\section*{Final mixture of one-site and two-site inhibitor orientations}

\paragraph{What is being counted.}
An inhibitor is dosed onto a surface of $N$ equivalent binding sites, each with $z$ nearest neighbours. We take $N$ large, so that populations per site are continuous variables. A molecule binds in one of two orientations: it occupies either a single site or a pair of neighbouring sites. Let $s$ be the fraction of empty sites, and let $n_1$ and $n_2$ be the numbers of one-site and two-site \emph{molecules} divided by $N$. Each site is empty or belongs to one molecule, so
\begin{equation}\label{eq:balance}
s+n_1+2n_2=1 .
\end{equation}
The two-site molecules therefore cover the fraction $2n_2$ of the sites, while for the one-site molecules the population and the covered fraction are the same number.

\paragraph{The premises.}
\begin{enumerate}
\item[(P1)] All sites are empty at $t=0$. A bound molecule blocks the sites it occupies and no others.
\item[(P2)] Binding is irreversible. A bound molecule does not desorb, change its orientation or give way to another molecule.
\item[(P3)] An empty site takes up a one-site molecule at the rate $k_1>0$. An empty pair of neighbours takes up a two-site molecule at the rate $w>0$. Neither rate depends on the state of other sites.
\item[(P4)] The probability that both sites of a neighbouring pair are empty is set equal to $s^2$. This is the mean-field closure.
\item[(P5)] The temperature is fixed, and $k_1$ and $w$ are both proportional to the inhibitor pressure $p(t)$ at the surface.
\end{enumerate}

\paragraph{Where the factor of two enters.}
The surface has $zN/2$ neighbouring pairs, because counting $z$ neighbours for each site counts every pair twice. By (P3) and (P4), two-site binding events occur at the total rate $(zN/2)ws^2$. Per site this is $k_2s^2$, with $k_2=zw/2$, so the coordination number is absorbed into $k_2$. One-site events occur at the rate $k_1s$ per site. Each event adds one molecule:
\begin{equation}\label{eq:rates}
\frac{dn_1}{dt}=k_1s,\qquad \frac{dn_2}{dt}=k_2s^2 .
\end{equation}
Differentiating the site balance \eqref{eq:balance} gives
\begin{equation}\label{eq:loss}
\frac{ds}{dt}=-k_1s-2k_2s^2 .
\end{equation}
The factor $2$ appears because $k_2s^2$ counts events and each such event removes two empty sites. If the two-site constant is defined by the loss of sites instead, it is $k_2'=2k_2$, and $2k_2$ must be replaced by $k_2'$ in every formula below. We keep the event convention and abbreviate
\begin{equation}\label{eq:b}
\rho=\frac{k_2}{k_1},\qquad b=2\rho=\frac{2k_2}{k_1}.
\end{equation}

\paragraph{Exposure replaces time.}
By (P5), $k_1=\kappa_1p(t)$ and $k_2=\kappa_2p(t)$ with constant $\kappa_1$ and $\kappa_2$. The ratio $b=2\kappa_2/\kappa_1$ is then constant even when the pressure varies. Define the dimensionless exposure
\begin{equation}\label{eq:tau}
\tau(t)=\int_0^t k_1\,dt'=\kappa_1\int_0^t p(t')\,dt' .
\end{equation}
While $p=0$, neither $\tau$ nor any population changes. While $p>0$, we may divide \eqref{eq:rates} and \eqref{eq:loss} by $d\tau/dt=k_1$:
\begin{equation}\label{eq:scaled}
\frac{dn_1}{d\tau}=s,\qquad
\frac{dn_2}{d\tau}=\frac{b}{2}\,s^2,\qquad
\frac{ds}{d\tau}=-s(1+bs).
\end{equation}
The initial values are $s=1$ and $n_1=n_2=0$. One parameter, $b$, remains.

\paragraph{Why saturation means $s=0$.}
The end point of the dose has to be known before it can serve as a limit of integration. The last equation of \eqref{eq:scaled} is of Bernoulli type, and the substitution $u=1/s$ makes it linear:
\begin{equation}
\frac{du}{d\tau}=-\frac{1}{s^2}\frac{ds}{d\tau}=u+b,\qquad u(0)=1 .
\end{equation}
Hence $u+b=(1+b)e^{\tau}$, or
\begin{equation}\label{eq:s}
s(\tau)=\frac{1}{(1+b)e^{\tau}-b}.
\end{equation}
The denominator equals $e^{\tau}+b(e^{\tau}-1)$, which increases with $\tau$ and is at least $e^{\tau}$. Thus $s$ decreases strictly, stays positive at finite exposure and obeys $s\le e^{-\tau}$. Saturation is the limit $\tau\to\infty$, in which $s\to0$; we mark it with the superscript $\infty$. Solving \eqref{eq:s} for $\tau$ gives the exposure that leaves a chosen empty fraction:
\begin{equation}\label{eq:dose}
\tau(s)=\ln\frac{1+bs}{(1+b)s}.
\end{equation}

\paragraph{The step that removes the clock.}
Since $s$ is strictly monotonic in $\tau$, it can serve as the independent variable. Dividing the first equation of \eqref{eq:scaled} by the last, and cancelling the nonzero factor $s$, gives
\begin{equation}\label{eq:share}
-\frac{dn_1}{ds}=\frac{1}{1+bs}\equiv q(s).
\end{equation}
The function $q(s)$ is the share that one-site molecules take of the sites being filled when the empty fraction is $s$. Integration from the clean surface down to $s$ yields
\begin{equation}\label{eq:n1s}
n_1(s)=\int_s^1\frac{ds'}{1+bs'}=\frac{1}{b}\ln\frac{1+b}{1+bs}.
\end{equation}
Letting $s\to0$ and restoring the rate constants gives the saturated one-site population per site:
\begin{equation}\label{eq:result}
\boxed{\,n_1^\infty=\frac{\ln(1+b)}{b}
=\frac{k_1}{2k_2}\ln\!\left(1+\frac{2k_2}{k_1}\right)}
\end{equation}
This holds under (P1)--(P5) in the limit of infinite exposure.

\paragraph{The same result along the exposure axis.}
Multiply the numerator and denominator of \eqref{eq:s} by $e^{-\tau}$. The numerator is then $1/b$ times the derivative of the denominator, so
\begin{equation}\label{eq:n1tau}
n_1(\tau)=\int_0^\tau\frac{e^{-\tau'}\,d\tau'}{1+b-be^{-\tau'}}
=\frac{1}{b}\ln\!\left(1+b-be^{-\tau}\right),
\end{equation}
which tends to \eqref{eq:result}. The saturated one-site population is thus the area under the curve $s(\tau)$. Two-site binding lowers it by emptying the supply of free sites sooner.

\paragraph{A fraction of sites is not a fraction of molecules.}
The second population needs no further integration. The balance \eqref{eq:balance} gives $n_2=(1-s-n_1)/2$ at every stage. At saturation the two-site population and the total number of molecules per site are
\begin{equation}\label{eq:n2}
n_2^\infty=\frac{1-n_1^\infty}{2},\qquad
n_{\mathrm{tot}}^\infty=n_1^\infty+n_2^\infty=\frac{1+n_1^\infty}{2}.
\end{equation}
The fraction of bound molecules in the one-site orientation is $f_1=n_1/(n_1+n_2)$, with the final value
\begin{equation}\label{eq:f1}
f_1^\infty=\frac{2n_1^\infty}{1+n_1^\infty}
=\frac{2\ln(1+b)}{b+\ln(1+b)} .
\end{equation}
Because $0<q(s)<1$ for $s>0$, we have $0<n_1^\infty<1$. It follows that $f_1^\infty>n_1^\infty$, and that a saturated surface holds between $1/2$ and $1$ molecule per site.

\paragraph{Why the mixture is not the ratio of the rate constants.}
On the clean surface, $s=1$, the rates \eqref{eq:rates} give the first molecules the one-site fraction
\begin{equation}\label{eq:f0}
f_1^0=\frac{k_1}{k_1+k_2}=\frac{2}{2+b}.
\end{equation}
Later the ratio of two-site to one-site events is $\rho s$, which falls as the surface fills. To compare the final mixture with \eqref{eq:f0}, consider $g(b)=\ln(1+b)-2b/(2+b)$. It vanishes at $b=0$, and
\begin{equation}
\frac{dg}{db}=\frac{1}{1+b}-\frac{4}{(2+b)^2}
=\frac{b^2}{(1+b)(2+b)^2}>0 .
\end{equation}
So $g(b)/b>0$ for $b>0$, which is the statement $n_1^\infty>f_1^0$. Together with the preceding comment,
\begin{equation}
f_1^\infty>n_1^\infty>f_1^0 .
\end{equation}
For every positive ratio of the rate constants, the saturated layer is richer in one-site molecules than the first arrivals are.

The curve of the final molecular fraction $f_1^\infty$ lies above that of the initial fraction $f_1^0$ at every $b$, with the site fraction $n_1^\infty$ between them, as the figure shows on a logarithmic axis of $b=2k_2/k_1$. All three fall from 1 towards 0, but one-site molecules lose their majority among the first arrivals at $b=2$ and keep it in the saturated layer up to $b=5.7$.

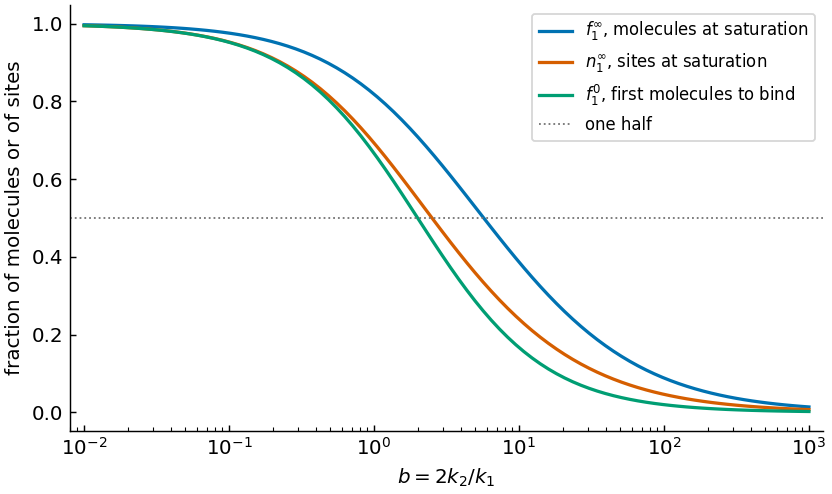

\paragraph{The mixture determines the ratio.}
Differentiating \eqref{eq:n1s} at $s=0$ under the integral sign gives
\begin{equation}\label{eq:mono}
\frac{dn_1^\infty}{db}=-\int_0^1\frac{s\,ds}{(1+bs)^2}<0 .
\end{equation}
For small $b$ the series of the logarithm gives $n_1^\infty=1-b/2+b^2/3-\dots$, which tends to $1$. For large $b$, write $\ln(1+b)=\ln b+\ln(1+1/b)$; then $n_1^\infty$ exceeds $(\ln b)/b$ by less than $1/b^2$ and tends to $0$. Each value of $n_1^\infty$ between $0$ and $1$ therefore belongs to one value of $k_2/k_1$. A given molecular fraction fixes that value as well, since \eqref{eq:f1} inverts to $n_1^\infty=f_1^\infty/(2-f_1^\infty)$.

\paragraph{Where the logarithm comes from.}
Take $b>1$. The two terms of \eqref{eq:loss} are equal at $s_*=1/b$, where $q=1/2$. Splitting the integral at this point gives
\begin{equation}\label{eq:split}
n_1^\infty=\frac{1}{b}\ln\frac{1+b}{2}+\frac{\ln2}{b}.
\end{equation}
The first term is collected while $s>s_*$ and two-site binding consumes most of the sites being filled. In that range $q$ lies between $1/(2bs)$ and $1/(bs)$, and the integral of $1/s$ from $1/b$ to $1$ produces $\ln b$. The second term is collected after the crossover. For $b>3$ the first term is the larger, so most one-site molecules then bind before the crossover.

\paragraph{What a finite dose leaves undone.}
Subtracting \eqref{eq:n1s} from \eqref{eq:result}, and using $x-x^2/2\le\ln(1+x)\le x$ for $x\ge0$, we find
\begin{align}
n_1^\infty-n_1&=\frac{\ln(1+bs)}{b}\le s,\label{eq:rest1}\\
n_2^\infty-n_2&=\frac12\left[s-\frac{\ln(1+bs)}{b}\right]\le\frac{bs^2}{4}.\label{eq:rest2}
\end{align}
With $s\le e^{-\tau}$, the one-site deficit is bounded by $e^{-\tau}$ and the two-site deficit by $(b/4)e^{-2\tau}$. As $s\to0$, the one-site deficit divided by $s$ tends to $1$: the last empty sites go to one-site molecules.

\paragraph{What independence of pressure requires.}
The pressure enters \eqref{eq:scaled} through $\tau$ alone. Two doses with the same integral $\int p\,dt$ thus give the same $s$, $n_1$ and $n_2$, whether they are continuous or divided into pulses, and all doses with $\tau\to\infty$ give \eqref{eq:result}. If the pressure differs from place to place, as it may along a trench, the argument applies to each patch with its local $p(t)$. Patches with equal $b$ then saturate at different times but with the same mixture. Proportionality to $p$ can be relaxed to any common factor in $k_1$ and $k_2$, because such a factor cancels in $b$.

If instead $k_1\propto p^{\mu_1}$ and $k_2\propto p^{\mu_2}$, a dose at constant pressure still has a constant $b$. Equation \eqref{eq:result} then holds with $b\propto p^{\mu_2-\mu_1}$, and the chain rule gives
\begin{equation}\label{eq:order}
\frac{d\ln n_1^\infty}{d\ln p}
=(\mu_2-\mu_1)\left[\frac{b}{(1+b)\ln(1+b)}-1\right].
\end{equation}
The bracket is $d\ln n_1^\infty/d\ln b$, which is negative by \eqref{eq:mono}. Among power laws, equal orders are therefore both necessary and sufficient for a mixture independent of pressure.

\paragraph{The closure is a separate premise.}
That (P4) does not follow from the other premises can be shown on an infinite chain of sites with immobile molecules, where $z=2$ and $k_2=w$. Drop (P4), and let $P_j$ be the probability that $j$ given consecutive sites are empty, so that $P_1=s$. Such a run is destroyed by one-site binding on any of its $j$ sites, by two-site binding on any of its $j-1$ inner pairs, or by two-site binding across either end. The last process needs $j+1$ empty sites. Hence
\begin{equation}\label{eq:chain}
\frac{dP_j}{d\tau}=-\left[j+\rho(j-1)\right]P_j-2\rho P_{j+1},\qquad P_j(0)=1 .
\end{equation}
The trial form $P_j=s\,e^{-(j-1)(1+\rho)\tau}$ reduces all these equations to $ds/d\tau=-s\,[1+2\rho e^{-(1+\rho)\tau}]$, with the solution
\begin{equation}\label{eq:schain}
s=\exp\!\left[-\tau-A\left(1-e^{-(1+\rho)\tau}\right)\right],\qquad A=\frac{2\rho}{1+\rho}.
\end{equation}
No second solution with values between $0$ and $1$ exists: integrating \eqref{eq:chain} $l$ times bounds the difference of two such solutions by $(2\rho\tau)^l/l!$, which tends to zero as $l\to\infty$. The relation $dn_1/d\tau=s$ did not use (P4). Expanding \eqref{eq:schain} in powers of $Ae^{-(1+\rho)\tau}$ and integrating the positive terms one by one gives
\begin{equation}\label{eq:nchain}
n_{1,\mathrm{chain}}^\infty=e^{-A}\sum_{l=0}^\infty\frac{A^l}{l!\,[1+(1+\rho)l]} .
\end{equation}
This depends on $\rho$ alone, so the independence of pressure survives. Since $A<2$, the term $l=0$ already exceeds $e^{-2}$, and the whole expression tends to $e^{-2}$ as $\rho\to\infty$, whereas \eqref{eq:result} tends to zero. The logarithmic form thus rests on (P4).

\paragraph{Numerical illustration: acetylacetone on $\mathrm{Al_2O_3}$.}
We model this system by (P1)--(P5), assuming a one-site and a two-site orientation of acetylacetone with the ratio $k_2/k_1=10$ in the event convention, so that $b=20$. We also assume one binding site per hexagonal surface cell of the corundum basal plane. With the compiled lattice constant $a=4.7589$~\AA{} (Lallet 2009), the site density is
\begin{equation}
\sigma=\frac{2}{\sqrt3\,a^2}=5.10\ \mathrm{nm^{-2}} .
\end{equation}
The results below rest on these assumptions and are those of the model. Equations \eqref{eq:dose}, \eqref{eq:n1s} and \eqref{eq:balance} give the course of the filling; the second row is the crossover $s_*$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $\tau$ & $n_1$ & $n_2$ & $f_1$\\
\hline
0.5 & 0.0465 & 0.0323 & 0.234 & 0.121\\
0.05 & 0.644 & 0.118 & 0.416 & 0.220\\
0.01 & 1.74 & 0.143 & 0.423 & 0.253\\
0 & $\infty$ & 0.152 & 0.424 & 0.264\\
\hline
\end{tabular}
\end{center}
With an assumed $\kappa_1=0.1\ \mathrm{Pa^{-1}\,s^{-1}}$, the empty fraction $s=0.01$ is reached after $t=\tau/(\kappa_1p)=1.74$~s at a constant pressure of 10~Pa, and after 0.174~s at 100~Pa. The populations at that moment are those of the third row in both cases. At either pressure the saturated one-site population is
\begin{equation}
n_1^\infty=\frac{\ln(1+20)}{20}=0.152 .
\end{equation}
The saturated layer holds 0.576 molecules per site, made up of 0.776 one-site and 2.16 two-site molecules per $\mathrm{nm^2}$. The one-site orientation accounts for the fraction $f_1^\infty=0.264$ of the bound molecules, which is 2.9 times its fraction $f_1^0=0.0909$ among the first molecules to bind.